Dear colleague,

Your question is how the post-ionisation signal responds when you change the pulse energy, the beam radius or the pulse length, one at a time, with the beam axis already saturated.

**Premises**

Your F$_2$ laser has the wavelength $\lambda$ = 157 nm, so each photon carries 7.90 eV. My model atoms are sputtered silicon neutrals in one excited state, assumed to outlive the pulse and to have its ionisation threshold below this energy. Atoms in states with a higher threshold are not counted. I assume a one-photon cross-section $\sigma$ = 10⁻¹⁷ cm², so the numbers below belong to the model.

The atoms stay at rest during the pulse, and their number $n$ per unit area, projected along the beam, is uniform. The beam is neither attenuated nor changed in width within the cloud, and every ion is collected with the same probability.

A pulse of energy $\mathcal E$ contains $N=\mathcal E\lambda/hc$ photons. With $w$ the radius at which the intensity falls to $1/e^2$ of its axial value, the photon fluence is

$$\Phi(r)=\frac{N}{a}\,e^{-2r^2/w^2},\qquad a=\frac{\pi w^2}{2}.$$

An atom in the photon flux $\phi(t)$ survives with a probability $p$ that obeys $dp/dt=-\sigma\phi p$. After the pulse it is therefore ionised with the probability

$$P=1-e^{-u},\qquad u=\sigma\Phi=s\,e^{-2r^2/w^2},\qquad s=\frac{\sigma N}{a}.$$

The number of ions is $nA$, where $A=\int_0^\infty P\,2\pi r\,dr$ is the effective ionised area. Your starting point, $\mathcal E$ = 1 mJ and $w$ = 0.1 mm, gives $s$ = 50.3.

**Prediction by reasoning**

Count an atom as ionised where $u>1$ and as neutral elsewhere. For $s>1$ this defines a disc with $r^2=(w^2/2)\ln s$, whose area is $a\ln s$.

- **More energy** raises the signal by moving the rim outwards. Each doubling adds the same area $a\ln 2$, so the relative gain is $\ln 2/\ln s$.
- **A wider beam** at fixed energy increases $a$ as $w^2$ and lowers $s$ as $w^{-2}$. The derivative of the disc area with respect to $\ln w$ is $2a(\ln s-1)$, which is positive at your starting point. Defocusing should gain signal, and tighter focusing should lose it.
- **A longer pulse** at fixed energy changes nothing, because $P$ depends on the time integral of the flux.

**Calculation**

Since $du/u=-4r\,dr/w^2$, the area element is $2\pi r\,dr=-a\,du/u$, and

$$A=a\,G(s),\qquad G(s)=\int_0^s\frac{1-e^{-u}}{u}\,du.$$

Integration by parts gives $G=(1-e^{-s})\ln s-\int_0^s e^{-u}\ln u\,du$. Extended to infinity, the last integral equals $-\gamma_E$, where $\gamma_E$ is Euler's constant. Its part beyond $s$ equals $e^{-s}\ln s+E_1(s)$, with $E_1(s)=\int_s^\infty e^{-u}\,du/u$. Hence

$$\boxed{A=\frac{\pi w^2}{2}\left[\ln s+\gamma_E+E_1(s)\right].}$$

Replacing $1/u$ by $1/s$ in its integral shows that $0<E_1(s)<e^{-s}/s$. At large $s$ the area thus exceeds the disc by the constant $\gamma_E a$ and keeps growing logarithmically, without a plateau. At your starting point $G$ = 4.50 and $A$ = 0.0706 mm².

The table gives the new signal divided by the starting signal, from the disc picture and from the full formula.

| Change | New $s$ | Disc picture | Full formula |
|---|---|---|---|
| Energy halved | 25.2 | 0.823 | 0.846 |
| Energy doubled | 101 | 1.18 | 1.15 |
| Energy × 10 | 503 | 1.59 | 1.51 |
| Radius halved | 201 | 0.338 | 0.327 |
| Radius doubled | 12.6 | 2.58 | 2.77 |
| Radius × 10 | 0.503 | no disc | 9.93 |
| Pulse length doubled | 50.3 | 1 | 1 |

The reasoning has the right sign in each row where a disc exists. It overstates the energy effects because it divides the added area by $a\ln s$ instead of the larger $aG$.

**Small changes**

Differentiating $A=aG(s)$ gives

$$\frac{\partial\ln A}{\partial\ln\mathcal E}=\eta,\qquad \frac{\partial\ln A}{\partial\ln w}=2(1-\eta),\qquad \eta=\frac{1-e^{-s}}{G(s)}.$$

For you these two slopes are 0.222 and 1.56. The integrand of $G$ decreases from 1, so $1-e^{-s}<G(s)<s$ and $0<\eta<1$. Both slopes are therefore positive at every $s$, and the maximum that the disc picture places at $s=e$ is absent from the full formula.

As the beam widens, $s\to0$ and $G/s\to1$, so $A=\sigma N\,G/s$ rises towards $\sigma N$. Under the premise of uniform density this ceiling is 0.790 mm², or 11.2 times your starting area.

The full area rises steadily towards this ceiling as the beam widens, whereas the disc, close to it at your starting point, peaks at $w$ = 0.43 mm, where $s=e$, and vanishes at 0.71 mm, where $s=1$. Both areas are plotted against the beam radius at fixed $\mathcal E$ = 1 mJ and $\sigma$ = 10⁻¹⁷ cm².

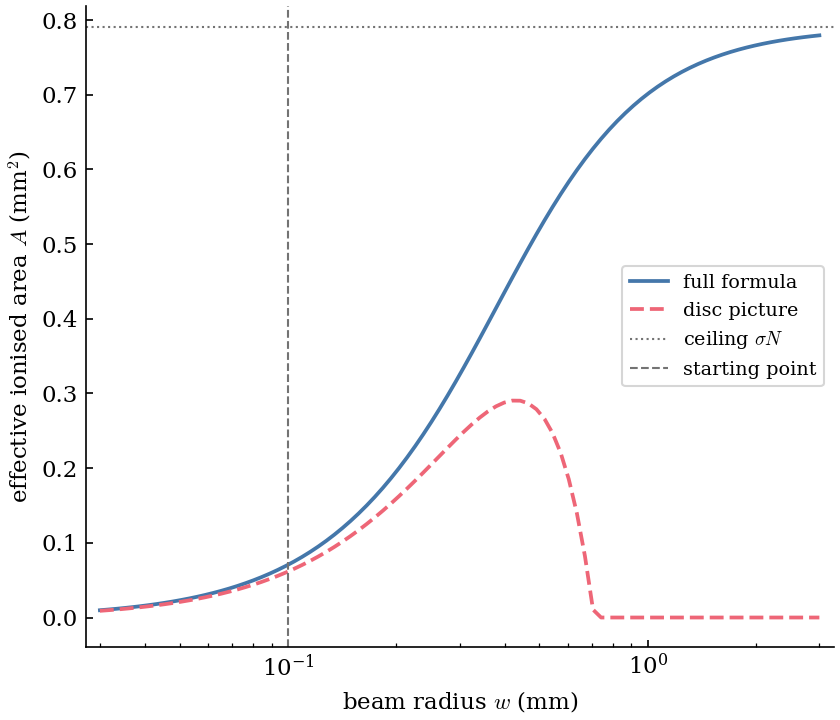

**Consequences for your measurement**

To double the signal by multiplying the energy by $k$, you need $G(ks)=2G(s)$. Dropping the $E_1$ terms, each smaller than 2.8 × 10⁻²⁴, gives $k=s\,e^{\gamma_E}$ = 89.6. At fixed energy, the radius factor $x$ that achieves the same gain solves $x^2G(s/x^2)=2G(s)$, and is 1.59.

Finally, $\sigma$ and $\mathcal E$ enter through their product. A second model species with half the cross-section and the same $n$ thus gives 15.4 % less signal, although the fraction of its atoms left neutral on the axis is as small as 1.2 × 10⁻¹¹. Ten times the pulse energy reduces this deficit to 10.2 %. To obtain a density ratio from two ion signals, you must therefore divide each signal by its own $G(s)$, even when both species are saturated on the axis.

Yours,
your colleague in theory